# Notes: the largest luminous efficacy of radiation at a fixed white point

## What I want to show

I have four laser lines at 460, 530, 575 and 615 nm, and I want white light with the chromaticity of a Planckian radiator at 3000 K. How many lumens can one watt of this light carry, and which lines should be lit?

The claim has three parts.

1. At fixed chromaticity the maximum is reached by a spectrum of at most three lines.
2. If lines $i$ with chromaticities $(x_i,y_i)$ mix to the target $(x,y)$ with weights $a_i$, where $\sum a_i=1$, then
$$K=\frac{K_m\,y}{\sum_i a_i/s_i},\qquad s_i=\bar x_i+\bar y_i+\bar z_i .$$
3. For a complementary pair the lever rule gives the weights, $a_1=(y_2-y)/(y_2-y_1)$ and $a_2=1-a_1$, if $y_1\neq y_2$.

The weight $a_i$ is a share of $X+Y+Z$. The power of line $i$ is proportional to $a_i/s_i$.

## Conventions and the model observer

A spectrum is a non-negative power density $p(\lambda)$ on a closed band, and a laser line is a delta peak in it. I write
$$\mathbf W(\lambda)=(\bar x,\bar y,\bar z),\qquad (X,Y,Z)=\int p\,\mathbf W\,d\lambda,\qquad P=\int p\,d\lambda,\qquad S=X+Y+Z .$$
The target colour is the vector $\mathbf w=(x,y,z)=(X,Y,Z)/S$, with $x+y+z=1$. The efficacy is $K=K_mY/P$ with $K_m=$ 683 lm/W. Since $Y=yS$,
$$K=K_m\,y\,\frac{S}{P}.$$
At fixed colour I therefore have to make $S/P$ large. Maximising $Y$ at unit power is the same task as minimising $P$ at $S=1$.

For numbers I use a model observer with assumed parameters:
$$\bar x=A_1e^{-(\lambda-\mu_1)^2/2\sigma_1^2}+A_2e^{-(\lambda-\mu_2)^2/2\sigma_2^2},$$
$$\bar y=e^{-\ln^2(\lambda/\mu_3)/2\sigma_3^2},\qquad \bar z=A_4e^{-\ln^2(\lambda/\mu_4)/2\sigma_4^2}.$$

| Term | Amplitude | Centre $\mu$ (nm) | Width $\sigma$ |
|---|---|---|---|
| 1, in $\bar x$ | 1.06 | 596 | 33 nm |
| 2, in $\bar x$ | 0.37 | 447 | 19 nm |
| 3, in $\bar y$ | 1 | 556 | 0.075 |
| 4, in $\bar z$ | 1.84 | 450 | 0.051 |

The band is also assumed: 380 to 780 nm. All efficacies below belong to this model. Integrating Planck's law per unit wavelength, $\lambda^{-5}/(e^{hc/\lambda k_BT}-1)$, against the three functions gives the target $x=$ 0.4379, $y=$ 0.4057.

## Route 1: exchanging power between lines

### Any spectrum can be replaced by four lines

The vector $(X,Y,Z)/P$ is an average of $\mathbf W(\lambda)$ with the weight $p/P$. The functions are continuous and the band is closed and bounded, so the average lies in the convex hull of the curve $\mathbf W(\lambda)$. Carathéodory's theorem in three dimensions then writes it as
$$\frac{(X,Y,Z)}{P}=\sum_{i=1}^{4}q_i\mathbf W(\lambda_i),\qquad q_i\ge0,\quad \sum_i q_i=1 .$$
Four lines with powers $Pq_i$ thus have the same power, colour and luminous flux as the original spectrum. It is enough to study four lines.

### One of the four can be switched off

Four vectors $\mathbf W_i$ in three dimensions are linearly dependent. There are numbers $n_i$, not all zero, with
$$\sum_{i=1}^4 n_i\mathbf W_i=0 .$$
Adding the three components gives $\sum n_is_i=0$. Since each $s_i$ is positive, the $n_i$ contain both signs.

I change the powers from $p_i$ to $p_i+\varepsilon n_i$. The tristimulus values stay as they were, so I call this a colour-neutral exchange. The total power changes by $\varepsilon\sum n_i$. I choose the overall sign of $n$ so that $\sum n_i\le0$. Then I raise $\varepsilon$ from zero until the first line with negative $n_i$ goes dark. The power has not risen, the flux is the same, and at most three lines remain.

Hence no spectrum beats the best set of three lines. A best set exists if the colour can be reached at all: the wavelengths and power shares that give the target colour form a closed, bounded set, and $S/P$ is continuous on it.

### The efficacy of the remaining lines

A line of power $p_i$ contributes $p_is_i$ to $S$. Its weight is $a_i=p_is_i/S$, and the definition of chromaticity gives
$$\sum a_i=1,\qquad \sum a_ix_i=x,\qquad \sum a_iy_i=y .$$
So the target is the centre of mass of the points $(x_i,y_i)$ with masses $a_i$. From $p_i=Sa_i/s_i$ I get $P/S=\sum a_i/s_i$, and therefore
$$K=\frac{K_my}{\sum_i a_i/s_i}.$$
For two lines the target lies on the segment between their points. The $y$ equation, $a_1y_1+(1-a_1)y_2=y$, then yields the lever rule stated at the start.

### The four laser lines

Four lines contain four triples. For each I solve $\sum p_i\mathbf W_i=\mathbf w$, which sets $S=1$.

- Without 615 nm, the 530 nm line would need negative power. This triple is excluded.
- Without 460 nm, the 575 nm line would need negative power. This one is excluded too.
- The other two triples have positive powers:

| Share of power | Triple A | Triple B |
|---|---|---|
| 460 nm | 0.165 | 0.115 |
| 530 nm | 0 | 0.364 |
| 575 nm | 0.745 | 0 |
| 615 nm | 0.0897 | 0.520 |
| $K$ (lm/W) | 490 | 350 |

Triple A wins. The best white from these lasers leaves the 530 nm line dark and reaches 490 lm/W.

I can also list every four-line white of this colour. The three colour equations leave one free parameter, so at $S=1$ the allowed power vectors form a segment. Its ends are the two triples:
$$\mathbf p=(1-\theta)\,\mathbf p_A+\theta\,\mathbf p_B,\qquad 0\le\theta\le1 .$$
The total power is linear in $\theta$, and $1/K$ is proportional to it:
$$\frac1K=\frac{1-\theta}{K_A}+\frac{\theta}{K_B}.$$
Halfway along, at $\theta=1/2$, all four lines are lit and $K=$ 408 lm/W.

### Complementary pairs

Now I let the wavelengths go. For a chosen blue line, the partner is the yellow wavelength at which $\mathbf W_1$, $\mathbf W_2$ and $\mathbf w$ are linearly dependent, with the target between the two points. The lever rule does the rest.

| Blue line (nm) | Partner (nm) | Weight $a_1$ | Blue share of power | $K$ (lm/W) |
|---|---|---|---|---|
| 440 | 576.5 | 0.189 | 0.171 | 505 |
| 450 | 576.7 | 0.189 | 0.157 | 513 |
| 460 | 577.2 | 0.187 | 0.170 | 505 |

The middle row has the highest efficacy of the three. This table doesn't tell me whether some other spectrum does better still. The second route settles that for a dense comb of lines.

## Route 2: a ceiling from a supporting plane

Here I start again from the definitions and move no power between lines. I look for a bound that all spectra obey, and then for a spectrum that meets it.

### The bound

Take any constant vector $\mathbf u$ and define $F(\lambda)=\mathbf u\cdot\mathbf W(\lambda)$. For a spectrum of the target colour, $\int p\,\mathbf W\,d\lambda=S\mathbf w$. The scalar product with $\mathbf u$ gives $\int pF\,d\lambda=S\,\mathbf u\cdot\mathbf w$, and so
$$P=S\,\mathbf u\cdot\mathbf w+\int p\,(1-F)\,d\lambda .$$
If $F\le1$ at all available wavelengths and $\mathbf u\cdot\mathbf w>0$, the integral is not negative. Then $P\ge S\,\mathbf u\cdot\mathbf w$, and
$$K\le\frac{K_my}{\mathbf u\cdot\mathbf w}.$$
Equality holds when all the power sits at wavelengths with $F=1$. I call these contact wavelengths. Elsewhere, $1-F$ is the extra total power per watt placed at that wavelength, at fixed colour and flux.

### A vector that makes the bound tight

Let $D$ be the set of tristimulus vectors that can be made with power at most one. It is convex, closed and bounded, and it contains the origin. Let $t$ be the largest number for which $t\mathbf w$ is in $D$. I assume that the target is an interior point of the region of reachable chromaticities, so $t>0$.

The point $t\mathbf w$ is on the boundary of $D$. The supporting hyperplane theorem supplies a vector $\mathbf u\ne0$ with
$$\mathbf u\cdot\mathbf v\le t\,\mathbf u\cdot\mathbf w\quad\text{for all }\mathbf v\text{ in }D .$$
Setting $\mathbf v=0$ shows $\mathbf u\cdot\mathbf w\ge0$.

Could it be zero? Then $\mathbf u\cdot\mathbf v\le0$ for every reachable $\mathbf v$, of any power. But the target is interior, so $\mathbf w+\varepsilon\mathbf u$ is reachable for small positive $\varepsilon$, and its product with $\mathbf u$ is $\varepsilon|\mathbf u|^2>0$. This contradiction leaves $\mathbf u\cdot\mathbf w>0$.

I scale $\mathbf u$ so that $t\,\mathbf u\cdot\mathbf w=1$. Each $\mathbf W(\lambda)$ belongs to $D$, hence $F\le1$. The bound becomes $K\le K_my\,t$. The spectrum that makes $t\mathbf w$ attains it: it has $S=t$, and its power is one, since with less power I could scale it up and exceed $t$.

### Why three lines are enough

The optimal spectrum has its power at contact wavelengths. Their vectors $\mathbf W$ lie in the plane $\mathbf u\cdot\mathbf W=1$, and $t\mathbf w$ is an average of them. Carathéodory's theorem in a plane expresses this average with at most three points. So at most three lines reach the maximum.

The value follows as well. With $\mathbf w=\sum a_i\mathbf W_i/s_i$ and $\mathbf u\cdot\mathbf W_i=1$ at each line,
$$\mathbf u\cdot\mathbf w=\sum_i\frac{a_i}{s_i},\qquad K_{\max}=\frac{K_my}{\sum_i a_i/s_i}.$$
For two contact lines, the $y$ component of $\mathbf w$ gives $y=a_1y_1+a_2y_2$. Taking it with $a_1+a_2=1$ gives the lever rule again.

### The four laser lines again

I require $F=1$ at 460, 575 and 615 nm. These three linear equations give
$$\mathbf u=(u_x,u_y,u_z)$$
with $u_x=$ 1.08, $u_y=$ 0.070 and $u_z=$ 0.406. At the fourth line, 530 nm, I find $F=$ 0.217. This is below 1, so the bound applies to every mixture of the four lines:
$$K\le\frac{K_my}{\mathbf u\cdot\mathbf w},$$
which is 490 lm/W. The three contact lines give the target with positive powers, so they attain it. Each watt put into the 530 nm line, at unchanged colour and flux, raises the total power by $1-F=$ 0.783 W.

### Free wavelengths

Suppose that two contact wavelengths inside the band carry the optimum. $F$ has a maximum of height 1 at both, so
$$F(\lambda_1)=F(\lambda_2)=1,\qquad F'(\lambda_1)=F'(\lambda_2)=0,\qquad \det(\mathbf W_1,\mathbf W_2,\mathbf w)=0 .$$
These are five equations for $\lambda_1$, $\lambda_2$ and the three components of $\mathbf u$. I solve them by alternation. For a trial $\lambda_1$ the determinant gives $\lambda_2$, three of the conditions on $F$ give $\mathbf u$, and $F'(\lambda_1)=0$ gives the next $\lambda_1$.

The result is $\lambda_1=$ 449.9 nm and $\lambda_2=$ 576.7 nm, with
$$K_{\text{pair}}=\frac{K_my}{a_1/s_1+a_2/s_2},$$
equal to 513 lm/W.

The equations alone don't guarantee $F\le1$ elsewhere, so I checked $F$ at every whole nanometre from 380 to 780 nm. It doesn't exceed 1 at any of them. The pair is therefore optimal among all spectra of this colour composed of lines at these whole-nanometre wavelengths and the two contact wavelengths.

The contact condition picks out one blue wavelength, and the complementary pairs of Route 1 show the same choice when I vary their blue line. The plot gives their efficacy at the fixed chromaticity of the 3000 K radiator, with the yellow partner and the weights recalculated for each blue wavelength. The curve touches the ceiling of 513 lm/W at $\lambda_1=$ 449.9 nm and falls away on both sides.

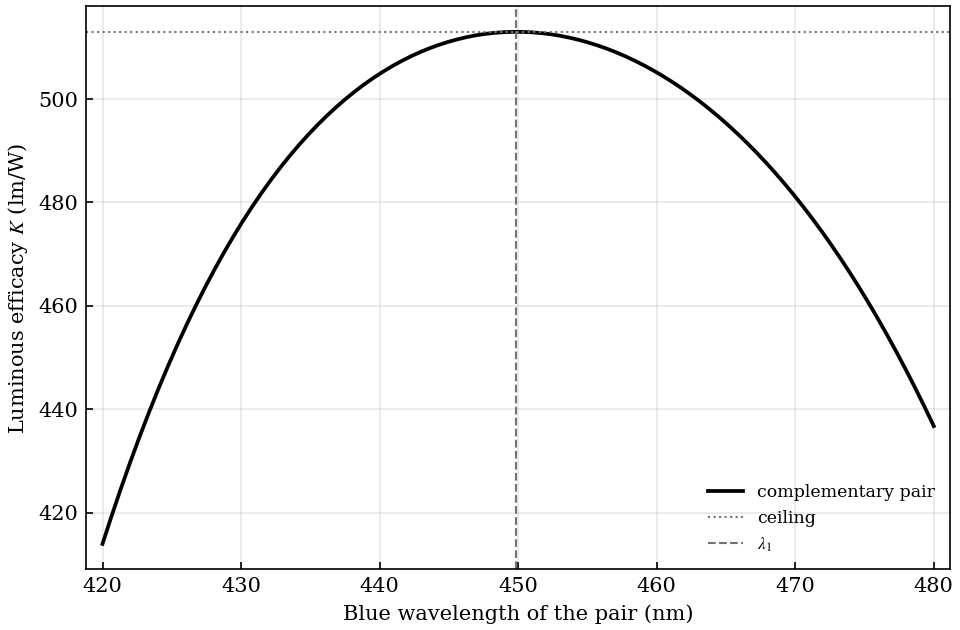

The four lasers reach 95.5 percent of this ceiling. For comparison, the Planck spectrum itself, cut to the band, has the same colour and gives 160 lm/W.

Colour rendering appears nowhere in the bound. A spectrum chosen for its rendering obeys the same ceiling if it has the same chromaticity and uses the same set of wavelengths.

## What each route assumes

**Both routes** assume that tristimulus values add linearly, that powers are non-negative, and that the target colour can be reached. The numbers also rest on the model observer, the assumed band and lines of zero width.

**Route 1** uses $s(\lambda)>0$, which forces both signs into the exchange vector. To pass from a continuous spectrum to four lines, it needs continuous functions on a closed, bounded band, and Carathéodory's theorem in three dimensions. For the four lasers, linear algebra is enough. The target may lie on the edge of the reachable region.

**Route 2** needs very little for the bound itself: a vector $\mathbf u$ with $F\le1$ at the available wavelengths and $\mathbf u\cdot\mathbf w>0$. To prove that a tight $\mathbf u$ exists, I used a closed and bounded set $D$, the supporting hyperplane theorem and an interior target. The step to three lines uses Carathéodory's theorem in a plane. The derivative conditions further require differentiable functions and contacts inside the band.

The routes meet at the same value for the four lasers: 490 lm/W from the exchange of power, and 490 lm/W from the plane.